\section*{Question and data}

Two model crystals, M and C, melt at the temperature set for tungsten, $T_m=3695$~K. Estimate the solid--vapour surface energy of each at 0~K from the surface tension of its melt.

The following data hold for both crystals.
\begin{itemize}
\item The solid is body-centred cubic and exposes a flat (100) face. Its assumed molar volume is $V_m=9.5$~cm$^3$\,mol$^{-1}$, independent of temperature.
\item The assumed surface tension of the melt at $T_m$ is $\gamma_{lv}=2.5$~J\,m$^{-2}$.
\item The melt is assumed to meet its own solid at zero contact angle at $T_m$.
\end{itemize}

The crystals differ in one respect. M keeps its kind of bonding on melting. C changes it, and so stands for solids such as silicon, germanium and bismuth. For C an assumed reading of the solid--liquid interface energy at $T_m$ is supplied: $\gamma_{sl}=1.0$~J\,m$^{-2}$.

For crystals that keep their bonding on melting, two ratios are assumed:
\begin{equation}
\gamma_{sl}=c_1\gamma_{gb},\qquad \gamma_{gb}=c_2\gamma_{sv},\qquad c_1=0.45,\quad c_2=\tfrac13 .
\label{ratios}
\end{equation}

\textbf{Conventions.} Each $\gamma$ is an excess free energy per unit area of interface. The subscripts $s$, $l$, $v$ and $gb$ stand for solid, liquid, vapour and grain boundary. Where no temperature is written, $\gamma_{lv}$, $\gamma_{sl}$ and $\gamma_{gb}$ refer to $T_m$. The pressure of the vapour is set to zero in the free energy of the solid. The molar area $A_m$ is the area of face that holds one mole of top-layer atoms.

\section*{Attempt for crystal C (WRONG)}

\emph{This attempt is wrong and reaches a wrong answer.}

Zero contact angle turns Young's equation into
\begin{equation}
\gamma_{sv}(T_m)=\gamma_{lv}+\gamma_{sl}.
\label{wet}
\end{equation}
The solid--liquid energy follows from the ratios \eqref{ratios}:
\begin{equation}
\gamma_{sl}=c_1c_2\,\gamma_{sv}(T_m)=0.150\,\gamma_{sv}(T_m).
\label{bad}
\end{equation}
Inserting this into \eqref{wet} gives
\begin{equation}
\gamma_{sv}(T_m)=\frac{\gamma_{lv}}{1-c_1c_2}=1.18\,\gamma_{lv}=2.94\ \mathrm{J\,m^{-2}}.
\end{equation}
With a surface entropy of $R$ per mole of top-layer atoms, cooling to 0~K adds $RT_m/A_m=0.511$~J\,m$^{-2}$. The attempt therefore reports
\begin{equation}
\gamma_{sv}(0)=3.45\ \mathrm{J\,m^{-2}}\qquad\text{(wrong for C)}.
\end{equation}

\section*{The symptom}

The supplied reading of $\gamma_{sl}$ was never used, so it can serve as a check. The attempt implies
\begin{equation}
\gamma_{sl}=c_1c_2\,\gamma_{sv}(T_m)=0.441\ \mathrm{J\,m^{-2}},
\end{equation}
whereas the reading is $1.0$~J\,m$^{-2}$.

Young's equation shows the same conflict as an angle. With the attempt's $\gamma_{sv}(T_m)$ and the supplied $\gamma_{sl}$,
\begin{equation}
\cos\theta=\frac{\gamma_{sv}(T_m)-\gamma_{sl}}{\gamma_{lv}}=0.776,
\qquad \theta=39.1^\circ .
\end{equation}
The data state $\theta=0$. The attempt contradicts the wetting condition from which it started.

\section*{The faulty line}

The faulty line is \eqref{bad}. The ratios \eqref{ratios} were assumed for crystals that keep their bonding on melting, and C does not belong to that class.

A grain boundary joins solid to solid, so both of its sides have the bonding of the solid. The solid--liquid interface of C joins two different kinds of bonding. Its energy therefore depends on a property of the melt that $\gamma_{gb}$ does not contain, and a value of $c_1$ assumed for M cannot be carried over to C.

Equation \eqref{wet} survives, because it rests on Young's equation and the stated contact angle. The cooling term survives as well, because it concerns the solid and its face, as Step 3 below shows.

\section*{Mended derivation}

\subsection*{Step 1: the surface energy at the melting point}

For M the ratios \eqref{ratios} apply. Together with \eqref{wet} they form three linear equations for $\gamma_{sv}$, $\gamma_{sl}$ and $\gamma_{gb}$, with the solution
\begin{equation}
\gamma_{sv}^{M}(T_m)=\frac{\gamma_{lv}}{1-c_1c_2}=1.18\,\gamma_{lv}=2.94\ \mathrm{J\,m^{-2}}.
\label{M}
\end{equation}
For C the supplied reading enters \eqref{wet} directly:
\begin{equation}
\gamma_{sv}^{C}(T_m)=\gamma_{lv}+\gamma_{sl}=3.50\ \mathrm{J\,m^{-2}}.
\label{C}
\end{equation}

\subsection*{Step 2: the molar area}

The cubic cell of edge $a$ contains two atoms, so $V_m=N_Aa^3/2$. On the (100) face each square $a^2$ holds one top-layer atom, so $A_m=N_Aa^2$. Eliminating $a$ gives
\begin{equation}
A_m=\left(4N_AV_m^2\right)^{1/3}=1.59\,N_A^{1/3}V_m^{2/3}.
\label{area}
\end{equation}
This amounts to $A_m/N_A=0.0998$~nm$^2$ per top-layer atom.

\subsection*{Step 3: the surface entropy}

The solid is modelled with central springs of stiffness $\kappa$ between nearest neighbours, unstretched when the atoms sit on their sites. Each atom vibrates classically and harmonically while its neighbours are held fixed.

An atom in the bulk has eight neighbours, in the directions $\mathbf n=(\pm1,\pm1,\pm1)/\sqrt3$. A top-layer atom keeps the four below it. Atoms in deeper layers keep all eight. The restoring matrices are
\begin{equation}
\kappa\sum_{8}\mathbf n\mathbf n^{T}=\tfrac83\kappa\,\mathbf 1,
\qquad
\kappa\sum_{4}\mathbf n\mathbf n^{T}=\tfrac43\kappa\,\mathbf 1 .
\end{equation}
The stiffness of a top-layer atom is thus halved in all three directions. With $\omega_t$ for the top layer and $\omega_b$ for the bulk, $\omega_t=\omega_b/\sqrt2$.

A classical oscillator has the partition function $k_BT/\hbar\omega$ and hence the free energy $k_BT\ln(\hbar\omega/k_BT)$. The vibrational excess of a top-layer atom over a bulk atom is
\begin{equation}
3k_BT\ln\frac{\omega_t}{\omega_b}=-\tfrac32\ln2\;k_BT .
\end{equation}
There are $N_A/A_m$ such atoms per unit area. The static energy of the cut bonds does not depend on temperature and gives $\gamma_{sv}(0)$, so
\begin{equation}
\gamma_{sv}(T)=\gamma_{sv}(0)-\tfrac32\ln2\,\frac{RT}{A_m}.
\end{equation}
The surface entropy per unit area is
\begin{equation}
-\frac{d\gamma_{sv}}{dT}=\tfrac32\ln2\,\frac{R}{A_m}=1.04\,\frac{R}{A_m}.
\end{equation}
Rounding the coefficient to 1 and integrating from 0 to $T_m$ gives the cooling term of the estimate:
\begin{equation}
\gamma_{sv}(0)\approx\gamma_{sv}(T_m)+\frac{RT_m}{A_m}.
\label{cool}
\end{equation}
The stiffness $\kappa$ has cancelled and no property of the melt other than $T_m$ appears. The term is therefore the same for M and C:
\begin{equation}
\frac{RT_m}{A_m}=0.511\ \mathrm{J\,m^{-2}}.
\end{equation}

\subsection*{Step 4: the answers at 0 K}

For M, equations \eqref{M} and \eqref{cool} give
\begin{equation}
\gamma_{sv}^{M}(0)\approx\frac{\gamma_{lv}}{1-c_1c_2}+\frac{RT_m}{A_m}=3.45\ \mathrm{J\,m^{-2}}.
\end{equation}
For C, equations \eqref{C} and \eqref{cool} give
\begin{equation}
\gamma_{sv}^{C}(0)\approx\gamma_{lv}+\gamma_{sl}+\frac{RT_m}{A_m}=4.01\ \mathrm{J\,m^{-2}}.
\end{equation}
Both values belong to the model crystals, since they rest on assumed parameters.

\section*{Size of the error at $T_m=3695$ K}

Subtracting the mended result for C from the attempt removes the cooling term:
\begin{equation}
\Delta=\frac{c_1c_2}{1-c_1c_2}\,\gamma_{lv}-\gamma_{sl}=-0.559\ \mathrm{J\,m^{-2}}.
\label{err}
\end{equation}
The error is the same at $T_m$ and at 0~K. Relative to the mended value it is $-16.0$\,\% at $T_m$ and $-13.9$\,\% at 0~K. The relative error is smaller at 0~K because the common cooling term enlarges the denominator.

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity (J\,m$^{-2}$) & M & C, attempt (wrong) & C, mended\\
\hline
$\gamma_{sl}$ & 0.441 & 0.441 & 1.0\\
$\gamma_{sv}(T_m)$ & 2.94 & 2.94 & 3.50\\
$\gamma_{sv}(0)$ & 3.45 & 3.45 & 4.01\\
\hline
\end{tabular}
\end{center}

The attempt for C repeats the column of M line by line. It has assigned to C the solid--liquid energy of a crystal that keeps its bonding.

The error also passes into the bond energy $\varepsilon$ of the solid. Separating the crystal along (100) cuts four nearest-neighbour bonds per top-layer atom and creates two faces, so each face carries $2\varepsilon$ per top-layer atom:
\begin{equation}
\gamma_{sv}(0)=\frac{2\varepsilon N_A}{A_m},\qquad
\varepsilon=\frac{A_m\,\gamma_{sv}(0)}{2N_A}.
\end{equation}
The mended value for C gives $\varepsilon=1.25$~eV, and the attempt gives $1.08$~eV. Since $\varepsilon$ is proportional to $\gamma_{sv}(0)$, its relative error is again $-13.9$\,\%.

By \eqref{err}, the attempt would be free of error if $\gamma_{sl}$ were equal to $c_1c_2\gamma_{lv}/(1-c_1c_2)=0.441$~J\,m$^{-2}$. The ratios \eqref{ratios} secure this value for M. For C the reading is larger, and the attempt falls short by the difference.

The mended $\gamma_{sv}(0)$ of C rises with $\gamma_{sl}$, whereas the attempt's value stays constant; both are plotted with $\gamma_{lv}=2.5$~J\,m$^{-2}$, $T_m=3695$~K, $V_m=9.5$~cm$^3$\,mol$^{-1}$ and, for the attempt, $c_1=0.45$ and $c_2=\tfrac13$ held fixed. The lines cross at $\gamma_{sl}=0.441$~J\,m$^{-2}$, and at the supplied reading of $1.0$~J\,m$^{-2}$ the attempt lies $0.559$~J\,m$^{-2}$ below the mended result.

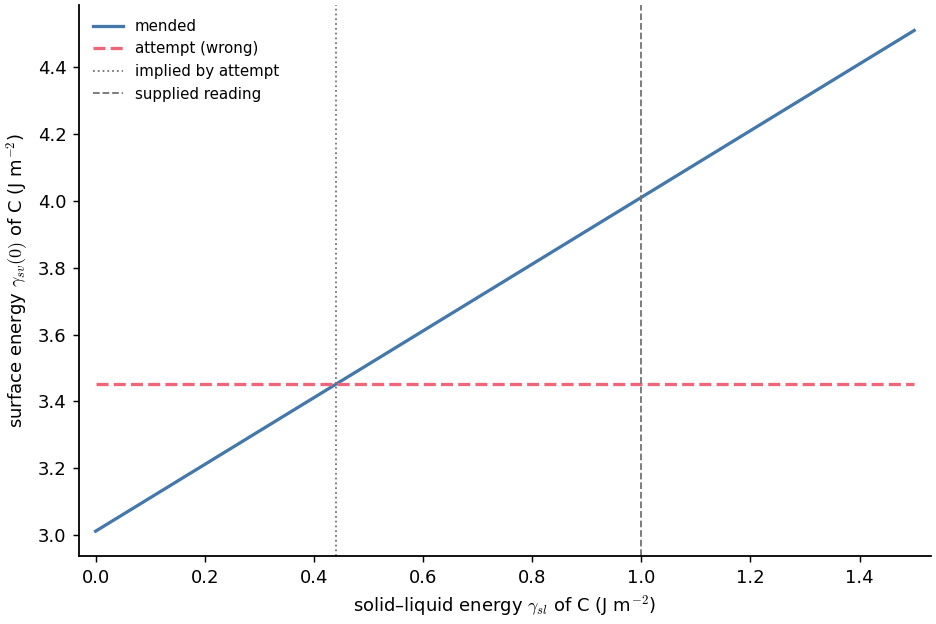

